# The Gaussian parametrisation of the atomic form factor: real-space meaning and limits

## 1. Premises and conventions

The scattering angle is $2\theta$ and the wavelength is $\lambda$. Put $s=\sin\theta/\lambda$, so that the scattering vector $\mathbf q$ has length $q=4\pi s$. Densities are numbers of electrons per volume, without the charge.

**P1.** X-ray scattering is elastic, kinematic and non-resonant. The form factor $f$, the amplitude of an atom in units of the Thomson amplitude of one electron, is then the Fourier transform of the electron density.

**P2.** The atom at rest has a spherical density $\rho(r)\ge0$ that is continuous and bounded, with maximum $\rho_{\max}$. It holds $N$ electrons and has a finite second moment.

**P3.** On a fit range $0\le s\le s_m$ the form factor is represented by

$$f_G(s)=\sum_{i=1}^{n}a_i\,e^{-b_is^2}+c ,\tag{1}$$

with finite $n$, real $a_i$ and $c$, and distinct $b_i>0$. The $a_i$ and $c$ are pure numbers; the $b_i$ are areas. The residual is $D(s)=f_G(s)-f(s)$.

**P4.** The atom moves rigidly. Its displacement $\mathbf u$ has an isotropic Gaussian distribution with zero mean and variance $U$ along each Cartesian axis.

The average of $e^{i\mathbf q\cdot\mathbf r}$ over the directions of $\mathbf r$ is

$$\frac12\int_{-1}^{1}e^{iqr\mu}\,d\mu=\frac{\sin qr}{qr}\equiv j_0(qr).$$

By P1 and P2, therefore,

$$f(s)=\int\rho(r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r=4\pi\int_0^\infty r^2\rho(r)\,j_0(4\pi sr)\,dr .\tag{2}$$

When $s^2f$ is absolutely integrable, the Fourier inversion theorem applies. With $4\pi q^2dq/(2\pi)^3=32\pi s^2ds$ it reads

$$\rho(r)=\int f\,e^{-i\mathbf q\cdot\mathbf r}\,\frac{d^3q}{(2\pi)^3}=32\pi\int_0^\infty s^2f(s)\,j_0(4\pi sr)\,ds .\tag{3}$$

Since $|j_0|\le j_0(0)=1$, two facts follow:

- From (2), $|f(s)|\le f(0)=N$.
- From (3), if $f\ge0$ at all $s$, then $\rho(r)\le\rho(0)$: the maximum lies at the nucleus.

## 2. Transform of one Gaussian

Start in one dimension with

$$J(q)=\int_{-\infty}^{\infty}e^{-x^2/2\sigma^2}e^{iqx}\,dx .$$

Differentiate under the integral, use $x\,e^{-x^2/2\sigma^2}=-\sigma^2\,\frac{d}{dx}e^{-x^2/2\sigma^2}$, and integrate by parts. The boundary terms vanish, and

$$\frac{dJ}{dq}=-\sigma^2q\,J,\qquad J(0)=\sqrt{2\pi}\,\sigma\quad\Longrightarrow\quad J(q)=\sqrt{2\pi}\,\sigma\,e^{-\sigma^2q^2/2}.$$

A three-dimensional isotropic Gaussian is a product of three such factors, so

$$\int(2\pi\sigma^2)^{-3/2}e^{-r^2/2\sigma^2}e^{i\mathbf q\cdot\mathbf r}\,d^3r=e^{-\sigma^2q^2/2}=e^{-8\pi^2\sigma^2s^2}.$$

The right side equals $e^{-bs^2}$ for $\sigma^2=b/8\pi^2$. Then $2\pi\sigma^2=b/4\pi$ and $1/2\sigma^2=4\pi^2/b$. Define

$$g_b(r)=\left(\frac{4\pi}{b}\right)^{3/2}\exp\left(-\frac{4\pi^2r^2}{b}\right),\qquad\sigma^2=\frac{b}{8\pi^2}.\tag{4}$$

The transform pair is

$$\int g_b(r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r=e^{-bs^2}.\tag{5}$$

A large $b$ means a wide cloud in real space and a fast decay in $s$.

## 3. The density that belongs to the fit

Continue (1) to all $s$ and define $\rho_G$ as the distribution whose transform is $f_G$. The transform is linear and one-to-one, so the terms can be inverted separately. Each Gaussian follows from (5). The constant follows from $\int\delta^3(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}d^3r=1$. Hence

$$\rho_G(\mathbf r)=\sum_{i=1}^n a_i\left(\frac{4\pi}{b_i}\right)^{3/2}\exp\left(-\frac{4\pi^2r^2}{b_i}\right)+c\,\delta^3(\mathbf r).\tag{6}$$

The fit describes $n$ concentric Gaussian clouds and a point at the nucleus. Cloud $i$ has weight $a_i$ and standard deviation $\sqrt{b_i/8\pi^2}$ per axis. The point has weight $c$. It is the member $b\to0$ of the same family, since $e^{-bs^2}\to1$ at every $s$.

## 4. Sum rules

Setting $q=0$ in (5) gives the norm of $g_b$. Each of the three axes contributes $\sigma^2$ to its second moment:

$$\int g_b\,d^3r=1,\qquad\int r^2g_b\,d^3r=3\sigma^2=\frac{3b}{8\pi^2}.\tag{7}$$

The delta function has norm 1 and second moment 0.

For the atom, define $M_2=\int r^2\rho\,d^3r$. It is the sum $\sum_j\langle r_j^2\rangle$ over all electrons; the mean per electron is $M_2/N$. Insert $j_0(x)=1-x^2/6+\dots$ into (2). The bound $|1-j_0(x)|\le x^2/6$ and the finite $M_2$ allow the limit to be taken under the integral:

$$f(s)=N-\frac{8\pi^2}{3}M_2\,s^2+o(s^2).\tag{8}$$

The expansion of (1) is

$$f_G(s)=\Big(\sum_ia_i+c\Big)-s^2\sum_ia_ib_i+O(s^4).$$

Apply (7) term by term to (6):

$$N_G\equiv\int\rho_G\,d^3r=\sum_ia_i+c,\qquad M_{2,G}\equiv\int r^2\rho_G\,d^3r=\frac{3}{8\pi^2}\sum_ia_ib_i .\tag{9}$$

Comparison of the two expansions gives

$$D(s)=(N_G-N)-\frac{8\pi^2}{3}\,(M_{2,G}-M_2)\,s^2+o(s^2).$$

The two sum rules are thus conditions on the fit:

- $\sum_ia_i+c=N$ is equivalent to $D(0)=0$.
- $\sum_j\langle r_j^2\rangle=\frac{3}{8\pi^2}\sum_ia_ib_i$ is equivalent to $D''(0)=0$.

A small residual does not imply the second rule. Add $\eta\,(e^{-bs^2}-1)$ to a fit. This keeps $N_G$ and changes $f_G$ by at most $|\eta|$. It changes $M_{2,G}$ by $3\eta b/8\pi^2$, which grows without bound with $b$.

## 5. Isotropic displacement

Define the displacement parameter

$$B=8\pi^2U .$$

By (4), the distribution of $\mathbf u$ in P4 is $g_B(u)$. A rigid atom displaced by $\mathbf u$ has the density $\rho(|\mathbf r-\mathbf u|)$. The mean density is therefore a convolution:

$$\rho_B(r)=\int\rho(|\mathbf r-\mathbf u|)\,g_B(u)\,d^3u .\tag{10}$$

Transform (10) and substitute $\mathbf r=\mathbf r'+\mathbf u$. The double integral factorises, and (5) gives the second factor:

$$f_B(s)=\int\rho(r')\,e^{i\mathbf q\cdot\mathbf r'}d^3r'\int g_B(u)\,e^{i\mathbf q\cdot\mathbf u}d^3u=f(s)\,e^{-Bs^2}.\tag{11}$$

The factor $e^{-Bs^2}$ multiplies the amplitude. For the fit,

$$f_G(s)\,e^{-Bs^2}=\sum_ia_i\,e^{-(b_i+B)s^2}+c\,e^{-Bs^2}.$$

For $B>0$ every term is a Gaussian, the last included. Invert with (5):

$$\rho_{G,B}(r)=\sum_ia_i\,g_{b_i+B}(r)+c\,g_B(r).\tag{12}$$

So displacement replaces $b_i$ by $b_i+B$ and turns the point $c\,\delta^3(\mathbf r)$ into a Gaussian of parameter $B$. In real space, $g_b*g_B=g_{b+B}$: the variances add.

By (7) the electron number stays $N_G$. The second moment becomes

$$\frac{3}{8\pi^2}\Big[\sum_ia_i(b_i+B)+cB\Big]=M_{2,G}+3N_GU .$$

At the centre,

$$\rho_{G,B}(0)=\sum_ia_i\left(\frac{4\pi}{b_i+B}\right)^{3/2}+c\left(\frac{4\pi}{B}\right)^{3/2}.\tag{13}$$

If all $a_i\ge0$ and $c\ge0$, every term of (12) falls with $r$, and (13) is the peak density. Per unit weight a term contributes $[4\pi/(b+B)]^{3/2}$, which is largest for $b=0$. The constant, absent from $M_{2,G}$, thus has the largest weighting in the peak.

The central value for the atom itself follows from (10), or from (3) and (11):

$$\rho_B(0)=4\pi\int_0^\infty r^2\rho(r)\,g_B(r)\,dr=32\pi\int_0^\infty s^2f(s)\,e^{-Bs^2}ds .\tag{14}$$

The second form runs over all $s$. The peak therefore draws on $f$ beyond the fit range.

## 6. Limits of the parametrisation

### Large $s$

The density is integrable, so $f\to0$ as $s\to\infty$ by the Riemann–Lebesgue lemma. But $f_G\to c$. Hence

$$D(s)\to c\qquad(s\to\infty),$$

however small the residual is inside the range.

To find the rate at which $f$ falls, put $w(r)=r\rho(r)$. Add the premise that $\rho$ has three continuous derivatives on $r\ge0$ (one-sided at 0), that $w$, $w'$ and $w''$ vanish at infinity, and that $w'''$ is absolutely integrable. Equation (2) reads

$$f=\frac{4\pi}{q}\int_0^\infty w(r)\sin qr\,dr .$$

Three integrations by parts give

$$\int_0^\infty w\sin qr\,dr=\frac{w(0)}{q}-\frac{w''(0)}{q^3}-\frac{1}{q^3}\int_0^\infty w'''\cos qr\,dr .$$

Here $w(0)=0$ and $w''(0)=2\rho'(0)$. The last integral tends to zero by the same lemma. So

$$f(s)=-\frac{8\pi\rho'(0)}{q^4}+o(q^{-4})=-\frac{\rho'(0)}{32\pi^3s^4}+o(s^{-4}).\tag{15}$$

For a non-relativistic eigenstate with a fixed point nucleus of charge number $Z$, Kato's cusp theorem gives $\rho'(0)=-2Z\rho(0)/a_{\mathrm B}$ for the spherically averaged density, with $a_{\mathrm B}$ the Bohr radius. Take any density with such a cusp, $\rho'(0)<0$. Then $f$ falls as $s^{-4}$, and there are two cases:

- For $c\ne0$, the ratio $|f_G/f|$ grows as $s^4$.
- For $c=0$, $f_G$ falls faster than any power of $s$, and $f_G/f\to0$.

In neither case does the ratio tend to 1. Removing the constant restores $f_G\to0$, but no finite sum (1) has the tail (15). In real space, each $g_b$ has zero slope at $r=0$, so a finite sum of them has no cusp.

### Large $r$

Let $b_{\max}$ be the largest $b_i$. By (6), $|\rho_G|$ is bounded for $r>0$ by a constant times $\exp(-4\pi^2r^2/b_{\max})$. If the atom has an exponential tail, $\rho\ge Ce^{-\kappa r}$ at large $r$ with $C,\kappa>0$, then $\rho_G/\rho\to0$. The fit misses the outer tail as well as the cusp.

### What the constant stands for

Replace $c$ by a narrow Gaussian term $c\,e^{-b_0s^2}$. Since $0\le1-e^{-x}\le x$ for $x\ge0$, the fit changes within its range by at most

$$|c|\,b_0s_m^2 .$$

For $b_0s_m^2\ll1$ the two versions agree to a small fraction of $c$. Yet the new term has the central density $c\,(4\pi/b_0)^{3/2}$, whose magnitude can be made as large as desired by lowering $b_0$.

The constant therefore represents weight that is too concentrated for the range to resolve. It does not establish a point charge, and a fit of finite accuracy on $s\le s_m$ does not determine the central density of the atom at rest.

With displacement, the same replacement multiplies the last term of (13) by $(1+b_0/B)^{-3/2}$. This factor lies between $1-3b_0/2B$ and 1. For $b_0\ll B$ the unresolved width thus has little effect on the mean density.

### Small $B$

In (10), $g_B$ is positive and has norm 1. Hence $\rho_B(r)\le\rho_{\max}$ for every $B$. Continuity of $\rho$ also gives $\rho_B(0)\to\rho(0)$ as $B\to0$.

In (13) the sum over $i$ stays finite as $B\to0$, while the last term diverges as $B^{-3/2}$.

- For $c<0$ the central density of the fit becomes negative at small $B$.
- For $c>0$ and all $a_i\ge0$ it exceeds $\rho_{\max}$ once the last term does, that is for

$$B<B_*=4\pi\left(\frac{c}{\rho_{\max}}\right)^{2/3}.\tag{16}$$

Both outcomes contradict P2 combined with (10).

### How much of the peak is extrapolated

By (3), a term $e^{-\beta s^2}$ contributes $32\pi\int_0^\infty s^2e^{-\beta s^2}ds=(4\pi/\beta)^{3/2}$ to the central density. For the part beyond $s_m$, integrate by parts:

$$\int_{s_m}^\infty s^2e^{-\beta s^2}ds=\frac{s_m}{2\beta}\,e^{-\beta s_m^2}+\frac{\sqrt\pi}{4\beta^{3/2}}\operatorname{erfc}\big(\sqrt\beta\,s_m\big).$$

Divide by the value at $s_m=0$, which is $\sqrt\pi/4\beta^{3/2}$. The fraction from beyond the range is $Q(\beta s_m^2)$, with

$$Q(t)=\operatorname{erfc}\sqrt t+2\sqrt{t/\pi}\;e^{-t}.\tag{17}$$

Since $Q'(t)=-2\sqrt{t/\pi}\,e^{-t}<0$, the fraction falls steadily from $Q(0)=1$ to 0. It reaches $1/100$ at $t$ = 5.67. In (13), $\beta=b_i+B$ for the Gaussians and $\beta=B$ for the constant. The constant has the smallest $\beta$ and so the largest extrapolated fraction.

### Error bound for the mean density

For $B>0$, (3) applies to both $f_Ge^{-Bs^2}$ and $fe^{-Bs^2}$. Subtract:

$$\Delta(r)\equiv\rho_{G,B}(r)-\rho_B(r)=32\pi\int_0^\infty s^2D(s)\,e^{-Bs^2}j_0(4\pi sr)\,ds .\tag{18}$$

Let $\varepsilon_{\rm in}$ and $\varepsilon_{\rm out}$ be the suprema of $|D|$ for $s\le s_m$ and for $s>s_m$. Both are finite, because $|f|\le N$ and $|f_G|\le\sum_i|a_i|+|c|$. The limit $D\to c$ at large $s$ gives $\varepsilon_{\rm out}\ge|c|$. Split (18) at $s_m$, use $|j_0|\le1$, and apply (17):

$$|\Delta(r)|\le\left(\frac{4\pi}{B}\right)^{3/2}\Big\{\varepsilon_{\rm in}\big[1-Q(Bs_m^2)\big]+\varepsilon_{\rm out}\,Q(Bs_m^2)\Big\}.\tag{19}$$

The quality of the fit controls the first term. The product $Bs_m^2$ controls the second.

Under P1–P4, then, (6), (9) and (12) are identities for the fitted function. As a statement about the atom, (12) holds within the bound (19). A small $\varepsilon_{\rm in}$ together with $Bs_m^2\gg1$ makes this bound small compared with $(4\pi/B)^{3/2}$, the peak of one displaced point electron.

## 7. Coefficients for given widths

Fix the $b_i$ and impose the first sum rule by setting $c=N-\sum_ia_i$. With $h_i(s)=1-e^{-b_is^2}$,

$$f_G=N-\sum_ia_ih_i,\qquad D=(N-f)-\sum_ia_ih_i .$$

Minimise $\int_0^{s_m}D^2ds$. Setting the derivative with respect to each $a_i$ to zero gives

$$\sum_jA_{ij}a_j=y_i,\qquad A_{ij}=\int_0^{s_m}h_ih_j\,ds,\qquad y_i=\int_0^{s_m}h_i\,(N-f)\,ds .\tag{20}$$

For distinct $b_i$ the $h_i$ are linearly independent. Their Gram matrix $A$ is then positive definite, so the solution is unique and is the minimum. The second sum rule is not imposed and serves as a check.

## 8. Illustration: peak density of O in quartz

### Model atom

Represent the O site by an independent, neutral, spherical atom with $N=8$ and $B$ = 0.5 Å². Put 2 electrons in an inner and 6 in an outer nodeless Slater shell:

$$\rho(r)=2\,\frac{\zeta_1^3}{\pi}\,e^{-2\zeta_1r}+6\,\frac{\zeta_2^5}{3\pi}\,r^2e^{-2\zeta_2r}.\tag{21}$$

The exponents are assumed model parameters: $\zeta_1$ = 14.5 Å⁻¹ and $\zeta_2$ = 4.2 Å⁻¹. All densities below belong to this one model atom, without contributions from its neighbours.

To evaluate (2), use

$$\int_0^\infty r^ke^{-\alpha r}\sin qr\,dr=k!\,\operatorname{Im}\,(\alpha-iq)^{-(k+1)} .$$

For $k=1$ this is $2\alpha q/(\alpha^2+q^2)^2$. For $k=3$ it is $24\alpha q(\alpha^2-q^2)/(\alpha^2+q^2)^4$. With $\alpha=2\zeta_1$ and $\alpha=2\zeta_2$ respectively,

$$f(s)=\frac{2}{(1+x_1^2)^2}+\frac{6\,(1-x_2^2)}{(1+x_2^2)^4},\qquad x_{1,2}=\frac{2\pi s}{\zeta_{1,2}}.\tag{22}$$

Three properties follow.

- **Second moment.** At small $s$, $f=8-4x_1^2-30x_2^2+\dots$ By (8), $M_2=6/\zeta_1^2+45/\zeta_2^2$ = 2.580 Å².
- **Tail.** At large $s$, $f\simeq\zeta_1^4/8\pi^4s^4$. This agrees with (15), since $\rho'(0)=-4\zeta_1^4/\pi$.
- **Maximum.** From $(x_2^2-3)^2\ge0$ follows $x_2^2-1\le(1+x_2^2)^2/8$. The second term of (22) is therefore at least $-\tfrac34(1+x_2^2)^{-2}$. Since $x_1\le x_2$, the first is at least $2(1+x_2^2)^{-2}$, so $f>0$. By Section 1, both $\rho$ and $\rho_B$ peak at the centre, and $\rho_{\max}=2\zeta_1^3/\pi$ = 1941 Å⁻³.

### Fit

Take an assumed range $s_m$ = 2 Å⁻¹ and three assumed widths, $b_1$ = 0.35 Å², $b_2$ = 8 Å² and $b_3$ = 17 Å². Solving (20) gives

$a_1$ = 1.529, $a_2$ = 4.209, $a_3$ = 1.989, $c$ = 0.273.

All four are positive. The root-mean-square residual on the range is 0.0015 electrons. Equation (9) gives $M_{2,G}$ = 2.584 Å², within 1 % of $M_2$. The two narrowest terms together hold $a_1+c$ = 1.80 electrons, fewer than the 2 of the inner shell: the weights are not shell occupations.

| $s$ (Å⁻¹) | $f$ from (22) | $f_G$ from (1) | Position |
|---|---|---|---|
| 0.50 | 2.272 | 2.272 | inside the range |
| 1.0 | 1.350 | 1.352 | inside the range |
| 2.0 | 0.647 | 0.650 | end of the range |
| 4.0 | 0.125 | 0.279 | beyond the range |
| 8.0 | 0.0118 | 0.273 | beyond the range |

Beyond the range $f_G$ levels off at $c$ while $f$ continues to fall. At $4s_m$ the fit is too large by a factor of 23.

### Peak density

The given $B$ corresponds to a root-mean-square displacement $\sqrt U$ = 0.0796 Å per axis. The terms of (13), with $b=0$ for the constant, are:

| Term | Electrons | $\sqrt{(b+B)/8\pi^2}$ (Å) | Central density (Å⁻³) |
|---|---|---|---|
| $a_1$ | 1.53 | 0.104 | 86.9 |
| $a_2$ | 4.21 | 0.328 | 7.57 |
| $a_3$ | 1.99 | 0.471 | 1.21 |
| $c$ | 0.273 | 0.0796 | 34.4 |

Their sum is the peak density of the fit:

$\rho_{G,B}(0)$ = **130.1 electrons per Å³.**

The constant holds 3.4 % of the electrons but supplies 26 % of the peak.

For scale, α-quartz has the lattice constants $a_{\rm q}$ = 4.9137 Å and $c_{\rm q}$ = 5.4047 Å at 298 K (compiled values, Sutter 2016). On hexagonal axes the cell volume is $V=\tfrac{\sqrt3}{2}a_{\rm q}^2c_{\rm q}$ = 113.0 Å³. One model atom adds $N/V$ = 0.0708 Å⁻³ to the cell average. Its peak is 1840 times that contribution.

### Error of the peak

Equation (14) gives the peak of the model atom without the fit: $\rho_B(0)$ = 129.2 Å⁻³. Displacement has lowered the maximum to 6.7 % of its value at rest. The fit overestimates this peak by 0.69 %.

Here $Bs_m^2$ = 2.0 and $Q(Bs_m^2)$ = 0.261. Weighting each term of (13) with its own $Q$ shows that 12 % of the fitted peak comes from beyond the range. Splitting (18) at $s_m$ gives, at $r=0$, −0.0053 Å⁻³ from inside the range and 0.89 Å⁻³ from beyond it. The extrapolated part dominates the error.

With the same coefficients and two smaller values of $B$:

| $B$ (Å²) | $Q(Bs_m^2)$ | Fit (13) (Å⁻³) | Model atom (14) (Å⁻³) | Ratio |
|---|---|---|---|---|
| 0.5 | 0.261 | 130.1 | 129.2 | 1.01 |
| 0.1 | 0.849 | 620.0 | 465.6 | 1.33 |
| 0.02 | 0.984 | 4617 | 973.4 | 4.74 |

The ratio grows as $B$ falls. The last row lies below $B_*$ = 0.034 Å² from (16), and there the fitted peak exceeds the maximum of the atom at rest. At $B$ = 0.5 Å² the same coefficients reproduce the peak of the model O atom to within 2 %.

The plot below shows the peak densities of the fit (13) and of the model atom (14) against $B$, with the coefficients held at the values fitted for $s_m$ = 2 Å⁻¹. The two curves nearly coincide at large $B$ and separate as $B$ falls. The model atom stays below its maximum at rest, $\rho_{\max}$ (horizontal line), while the fit diverges as $B^{-3/2}$ and already exceeds $\rho_{\max}$ at $B_*$ (vertical line), where the constant term alone reaches that value.

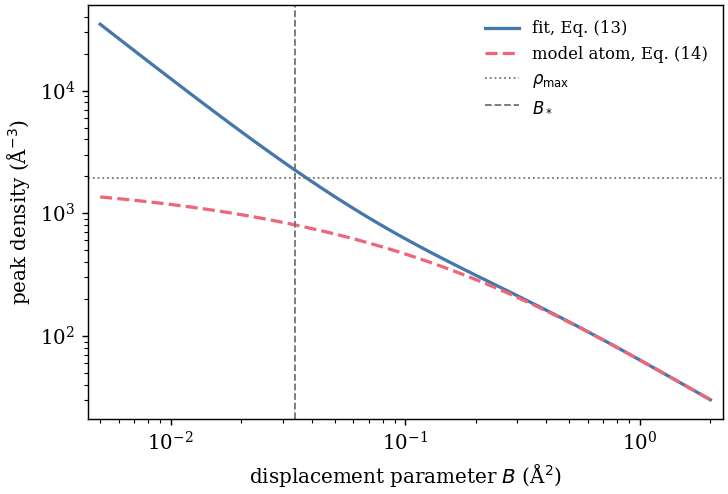

